# The distance hidden behind one symbol

In an ordered semiconductor alloy, two kinds of metal atom (cations, black circles and red squares) occupy alternate layers. Each grey anion bonds to four cations. This scale drawing uses an idealised crystal in which all bonds have the same length.

Single lines are bonds parallel to the page, though not all at the same depth. A double line stands for two bonds from one anion that slant by equal amounts, one towards you and one away. Their two cations therefore sit exactly behind one another and share one symbol.

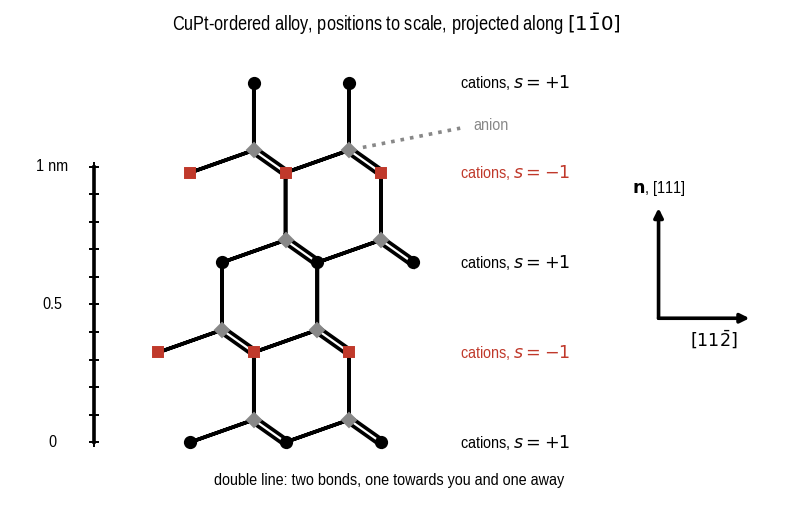

**Roughly how far apart are the two cations at the lower right end of a double line?**

A. 0.20 nm  
B. 0.28 nm  
C. 0.40 nm  
D. 0.49 nm

**Answer: C**

Use the scale bar to measure a vertical bond. It runs parallel to the page, so its drawn length is the true bond length $L$. A double line measures only about 0.14 nm on the page, because its bonds are foreshortened. Each slanted bond is the hypotenuse of a right-angled triangle. One side is the drawn length; the other is the difference in depth, $d$, between anion and cation:

$$d=\sqrt{L^2-(0.14\ \text{nm})^2}\approx 0.20\ \text{nm}.$$

One cation lies this far in front of the anion and the other equally far behind it, so their separation is $2d\approx0.40$ nm.

**Why the others fail**

- **A** is the depth of one cation measured from the anion, which is only half the separation.
- **B** doubles the drawn length of the double line. That length runs across the page, while the separation runs through it.
- **D** doubles the full bond length. This would be right only if the two bonds pointed straight towards and away from you, and then the double line would shrink to a point.

**A check:** the cation at the anion's lower left is at the same depth as the anion, and about 0.35 nm across from the shared symbol. Its distance to either hidden cation is $\sqrt{0.35^2+0.20^2}\approx0.40$ nm. The three cations form an equilateral triangle, seen edge-on.